# Oxide-limited blocking voltage of an unshielded trench gate

**Premises and conventions, used in all problems.** The trench bottom is treated as an infinite plane. The coordinate $x$ is normal to it, with $x=0$ at the interface between dielectric and semiconductor. The gate dielectric, of thickness $t$, fills $-t<x<0$. The n-type drift layer begins at $x=0$ and extends towards the drain.

- The gate is at zero potential and the drain at $V_D>0$. The work-function difference between gate and semiconductor is taken as zero, and no current flows.
- The donors have uniform density $N_D$ and are fully ionised. The drift layer is depleted for $0<x<W$, and the region beyond $W$ is neutral and field-free.
- There are no mobile carriers in the depletion layer and none at the interface, so no hole inversion layer forms. The dielectric contains no volume charge.
- The field points from drain to gate, towards $-x$. The symbols $E_{ox}$, $E_s$, $E_m$ and $E_c$ denote positive magnitudes. $E_s$ is the semiconductor field at $x=0^+$.
- $\varepsilon_{ox}$ and $\varepsilon_s$ are absolute permittivities (relative value times $\varepsilon_0$) for fields along $x$, and $q>0$ is the elementary charge.
- $V$ is the voltage across the semiconductor, which differs from $V_D$ by the drop in the dielectric.

## Problem 1. Voltage carried by the depletion layer

The drift layer is thicker than $W$ (non-punch-through). Find the field in the depletion layer, and express $V$ through the interface field $E_s$.

### Solution

The charge density in the depletion layer is $+qN_D$. Gauss's law for the signed field component $E_x$ reads

$$\frac{dE_x}{dx}=\frac{qN_D}{\varepsilon_s},\qquad E_x(W)=0 .$$

Integration from $x$ to $W$ gives

$$E_x(x)=-\frac{qN_D}{\varepsilon_s}(W-x).$$

The magnitude falls linearly from the interface to the depletion edge. Its largest value is therefore at the trench bottom:

$$E_s=\frac{qN_DW}{\varepsilon_s}.$$

The semiconductor voltage is the potential at $W$ minus the potential at $0$:

$$V=-\int_0^W E_x\,dx=\frac{qN_DW^2}{2\varepsilon_s}.$$

Substituting $W=\varepsilon_sE_s/(qN_D)$ gives

$$\boxed{V=\frac{\varepsilon_sE_s^2}{2qN_D}=\frac{E_sW}{2}}$$

The second form is the area of the triangular field profile. At fixed doping, the voltage grows as the square of the interface field, because a higher field also widens the depletion layer.

## Problem 2. The field on the other side of the interface

(a) Relate $E_{ox}$ to $E_s$ when the interface carries a fixed sheet charge $\sigma$ per area.

(b) Specialise to $\sigma=0$, and state which side has the larger field.

(c) Confirm the relation in (a) by counting the charge on the gate.

### Solution

**(a)** The normal component of the displacement jumps by the sheet charge:

$$D_x(0^+)-D_x(0^-)=\sigma .$$

Both fields point towards $-x$, so $D_x(0^+)=-\varepsilon_sE_s$ and $D_x(0^-)=-\varepsilon_{ox}E_{ox}$. Hence

$$\boxed{\varepsilon_{ox}E_{ox}=\varepsilon_sE_s+\sigma}$$

A positive sheet charge raises the dielectric field at a given semiconductor field, since its field lines also end on the gate.

**(b)** For $\sigma=0$,

$$E_{ox}=\frac{\varepsilon_s}{\varepsilon_{ox}}E_s .$$

The side with the smaller permittivity has the larger field. If $\varepsilon_{ox}<\varepsilon_s$, the dielectric is stressed more strongly than the semiconductor. If $\varepsilon_{ox}>\varepsilon_s$, the order is reversed.

**(c)** The neutral drift region is field-free, so the total charge between it and the gate metal, including the gate surface charge, is zero. The gate therefore carries $-(qN_DW+\sigma)$ per area. The dielectric field at the gate has magnitude $(qN_DW+\sigma)/\varepsilon_{ox}$. Inserting $qN_DW=\varepsilon_sE_s$ from Problem 1 reproduces the relation in (a).

## Problem 3. From drain voltage to dielectric field

Take $\sigma=0$ and a non-punch-through drift layer.

(a) Write $V_D$ as a function of $E_{ox}$.

(b) Solve for $E_{ox}$.

(c) Show that an upper limit $E_m$ on the dielectric field is equivalent to an upper limit on the drain voltage.

### Solution

**(a)** The drain voltage is the sum of the drops in the dielectric and the semiconductor. With $E_s=\varepsilon_{ox}E_{ox}/\varepsilon_s$ in the result of Problem 1,

$$V_D=tE_{ox}+aE_{ox}^2,\qquad a=\frac{\varepsilon_{ox}^2}{2qN_D\varepsilon_s}.$$

**(b)** The quadratic equation $aE_{ox}^2+tE_{ox}-V_D=0$ has one positive root,

$$E_{ox}=\frac{-t+\sqrt{t^2+4aV_D}}{2a}.$$

Multiplying numerator and denominator by $t+\sqrt{t^2+4aV_D}$ gives

$$\boxed{E_{ox}=\frac{2V_D}{t+\sqrt{t^2+4aV_D}}}$$

**(c)** For positive fields,

$$\frac{dV_D}{dE_{ox}}=t+2aE_{ox}>0 .$$

Drain voltage and dielectric field therefore rise together. The condition $E_{ox}\le E_m$ is equivalent to

$$V_D\le tE_m+aE_m^2 .$$

The first term is the dielectric drop at the limit. The second is the semiconductor voltage at the limit, and it does not contain $t$. A thicker dielectric raises the permitted drain voltage by its own additional drop $E_m\,\Delta t$, while the permitted semiconductor voltage stays the same.

## Problem 4. The oxide limit and the avalanche limit

Avalanche breakdown is modelled by one condition: it begins when the largest semiconductor field reaches a critical value $E_c$, taken as independent of doping. The dielectric field must not exceed $E_m$. The drift layer is thick enough to remain non-punch-through up to the avalanche voltage.

(a) Find the semiconductor voltage $V_m$ at the dielectric limit, for $\sigma=0$.

(b) Compare it with the avalanche voltage $V_{av}$, and find the voltage $V_B$ at which the first of the two limits is reached.

(c) Generalise $V_m$ to a sheet charge with $0<\sigma<\varepsilon_{ox}E_m$.

### Solution

**(a)** At the dielectric limit the semiconductor field at the interface is $\varepsilon_{ox}E_m/\varepsilon_s$. Problem 1 then gives

$$\boxed{V_m=\frac{\varepsilon_{ox}^2E_m^2}{2qN_D\varepsilon_s}}$$

The depletion width at this voltage is $W_m=\varepsilon_{ox}E_m/(qN_D)$.

**(b)** Setting $E_s=E_c$ in Problem 1 gives

$$V_{av}=\frac{\varepsilon_sE_c^2}{2qN_D},\qquad W_c=\frac{\varepsilon_sE_c}{qN_D}.$$

The ratio of the two voltages is

$$\frac{V_m}{V_{av}}=r^2,\qquad r=\frac{\varepsilon_{ox}E_m}{\varepsilon_sE_c}.$$

The number $r$ compares two displacements: the one the dielectric may carry and the one the semiconductor can carry. Since $V$ increases with $E_s$, the smaller permitted $E_s$ sets the blocking voltage:

$$\boxed{V_B=V_{av}\,\min(1,r^2)}$$

For $r<1$ the dielectric limits the structure, and the fraction $r^2$ of the avalanche voltage can be used. For $r>1$ avalanche comes first, and the dielectric field is then $\varepsilon_sE_c/\varepsilon_{ox}=E_m/r$, below its limit. The doping cancels from $r$, so a change of $N_D$ scales both voltages but leaves their ratio unchanged.

**(c)** Problem 2 gives $\varepsilon_sE_s=\varepsilon_{ox}E_m-\sigma$ at the dielectric limit. Hence

$$V_m(\sigma)=\frac{(\varepsilon_{ox}E_m-\sigma)^2}{2qN_D\varepsilon_s}
=V_m(0)\left(1-\frac{\sigma}{\varepsilon_{ox}E_m}\right)^2 .$$

Positive interface charge uses up part of the permitted displacement and lowers the oxide-limited voltage.

## Problem 5. The price in drift resistance

A semiconductor voltage $V$ is required, and the doping may be chosen freely. The drift layer is made just as thick as the depletion layer at $V$. In the conducting state it is neutral, with electron density $N_D$ and a mobility $\mu$ independent of doping, and the current flows uniformly along $x$.

(a) Find the area-specific resistance $R_A$ when the interface field at voltage $V$ is $E_s$.

(b) For $r<1$ and $\sigma=0$, compare an oxide-limited design with an avalanche-limited design for the same $V$.

### Solution

**(a)** Problem 1 fixes both design quantities:

$$W=\frac{2V}{E_s},\qquad N_D=\frac{\varepsilon_sE_s^2}{2qV}.$$

The conductivity is $q\mu N_D$, so

$$R_A=\frac{W}{q\mu N_D}=\frac{4V^2}{\mu\varepsilon_sE_s^3}.$$

**(b)** The avalanche-limited design uses $E_s=E_c$, and the oxide-limited design uses $E_s=rE_c$. At the same voltage, the oxide-limited design has

- a doping lower by the factor $r^2$,
- a thickness greater by the factor $1/r$,
- a resistance greater by the factor

$$\boxed{\frac{R_A^{\text{oxide}}}{R_A^{\text{avalanche}}}=\frac{1}{r^3}}$$

Lower doping can thus restore the voltage lost to the dielectric limit. Two powers of $1/r$ in the resistance come from the smaller electron density and one from the longer path.

## Problem 6. What the non-punch-through premise does

Let the drift layer have thickness $d$ and end on a substrate doped so heavily that the voltage across the substrate is taken as zero. Use $\lambda=d/W_c$, with $r<1$ and $\sigma=0$. Find the ratio of the oxide-limited to the avalanche-limited semiconductor voltage for every $\lambda>0$.

### Solution

Let the interface field be $\rho E_c$. Measured in units of $E_c$, the field at the scaled depth $u=x/W_c$ is $\rho-u$. It extends to $u=\rho$ if the layer is thick enough, and otherwise to $u=\lambda$. Therefore

$$\frac{V}{E_cW_c}=\begin{cases}\rho^2/2, & \rho\le\lambda,\\[2pt] \rho\lambda-\lambda^2/2, & \rho\ge\lambda.\end{cases}$$

The oxide limit has $\rho=r$ and the avalanche limit has $\rho=1$. Their voltage ratio is

$$\boxed{f(\lambda)=\begin{cases}\dfrac{2r-\lambda}{2-\lambda}, & \lambda\le r,\\[8pt] \dfrac{r^2}{\lambda(2-\lambda)}, & r\le\lambda\le1,\\[8pt] r^2, & \lambda\ge1.\end{cases}}$$

At $\lambda=r$ the first two expressions both equal $r/(2-r)$, and at $\lambda=1$ the last two both equal $r^2$. In the first range,

$$\frac{df}{d\lambda}=-\frac{2(1-r)}{(2-\lambda)^2}<0 .$$

In the second range, $\lambda(2-\lambda)$ increases up to $\lambda=1$, so $f$ decreases there too. The fraction falls from $r$ in the limit of a very thin layer to $r^2$ for a non-punch-through layer.

Two thickness conditions must be kept apart. The formula for $V_m$ in Problem 4 requires $d\ge W_m=rW_c$. The fraction $r^2$ requires the stronger condition $d\ge W_c$, since the avalanche voltage in its denominator must also be a non-punch-through value.

The larger fraction for a thin layer does not mean a larger oxide-limited voltage. For $\lambda<r$,

$$\frac{r^2}{2}-\left(r\lambda-\frac{\lambda^2}{2}\right)=\frac{(r-\lambda)^2}{2}>0,$$

so the thin layer carries less voltage at the dielectric limit than the thick one.

## Problem 7. SiC trench gate with an Al$_2$O$_3$ dielectric

An unshielded trench gate has a planar bottom over a model 4H-SiC drift layer with $N_D=$ 10¹⁶ cm$^{-3}$ and thickness $d=$ 15 µm. The gate dielectric is a corundum Al$_2$O$_3$ layer, $t=$ 50 nm thick, with its $c$ axis normal to the trench bottom. Its static relative permittivity along $c$ is 11.614 (compiled value, Stokey 2021; temperature not stated). For the drift layer, a relative permittivity of 10 and a critical field $E_c=$ 0.25 V/nm are assumed. The design limit for the dielectric field is $E_m=$ 0.15 V/nm.

(a) Find $r$, the semiconductor voltage at the dielectric limit, and its fraction of the avalanche voltage. Check the thickness premise.

(b) Find the permitted drain voltage.

(c) At what value of $E_m$ does the dielectric cease to limit the voltage? What happens for a limit of 0.3 V/nm?

(d) Find the semiconductor voltage at the original limit if the interface carries an assumed positive charge of 10¹² elementary charges per cm$^2$.

(e) The drift layer is redesigned, without interface charge, to carry the avalanche voltage from (a) at the original dielectric limit. Find its doping, its thickness and the resistance factor of Problem 5.

### Solution

**(a)** The semiconductor field at the dielectric limit is

$$E_s=\frac{\varepsilon_{ox}E_m}{\varepsilon_s},$$

which equals 0.174 V/nm. Dividing by $E_c$ gives $r=$ 0.697. This is below one, so the dielectric sets the limit. The formulas of Problem 4 give:

| Quantity | Dielectric limit | Avalanche limit |
|---|---|---|
| Interface field in SiC (V/nm) | 0.174 | 0.25 |
| Depletion width (µm) | 9.63 | 13.8 |
| Semiconductor voltage (V) | 839 | 1730 |

Both depletion widths are smaller than $d$, so the non-punch-through premise holds at both limits. The usable fraction is

$$\frac{V_m}{V_{av}}=\left(\frac{\varepsilon_{ox}E_m}{\varepsilon_sE_c}\right)^2,$$

with the value 0.486.

**(b)** The dielectric drop is $tE_m=$ 7.50 V. By Problem 3 the permitted drain voltage is $V_m+tE_m=$ 846.1 V.

**(c)** The crossover is at $r=1$, where

$$E_m=\frac{\varepsilon_sE_c}{\varepsilon_{ox}}.$$

This is 0.215 V/nm. The limit of 0.3 V/nm lies above it. Avalanche then occurs first, at a semiconductor voltage of 1730 V, while the dielectric field is 0.215 V/nm. Raising the dielectric limit beyond the crossover brings no further blocking voltage in this model.

**(d)** The sheet charge is $\sigma=$ 0.00160 C/m$^2$, and the permitted displacement is $\varepsilon_{ox}E_m=$ 0.0154 C/m$^2$. The remaining difference is carried by the depletion charge. Problem 4(c) gives a semiconductor voltage of 673 V, which is the fraction 0.803 of the value without interface charge.

The semiconductor blocking voltage $V_B$ without interface charge is compared with that for 10¹² positive elementary charges per cm$^2$, as the dielectric limit $E_m$ varies at fixed $N_D=$ 10¹⁶ cm$^{-3}$, $E_c=$ 0.25 V/nm and the permittivities given above. Both curves rise to the same avalanche plateau at 1730 V, but the charge lowers the voltage in the oxide-limited range and moves the crossover from 0.215 V/nm to 0.231 V/nm. The design limit lies below both crossovers.

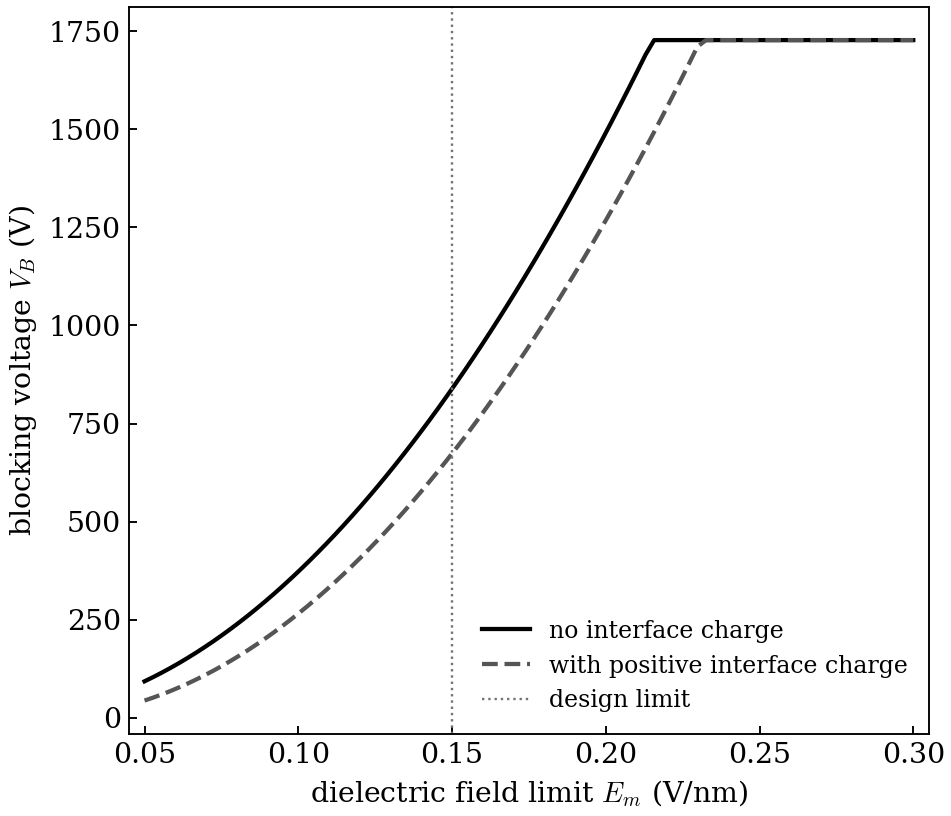

**(e)** By Problem 5 the doping is reduced to $r^2N_D=$ 4.86 × 10¹⁵ cm$^{-3}$. The required thickness is $W_c/r=$ 19.8 µm, which exceeds the original $d$. The area-specific resistance is larger by the factor $1/r^3=$ 2.96 than that of an avalanche-limited layer of thickness $W_c$ and the original doping.

These voltages, widths and factors belong to the model with the assumed drift-layer permittivity and critical field. For the corundum dielectric at its design limit, the trench bottom is oxide-limited at

$$\boxed{V_m=\frac{\varepsilon_{ox}^2E_m^2}{2qN_D\varepsilon_s}}$$

with the value **839 V**.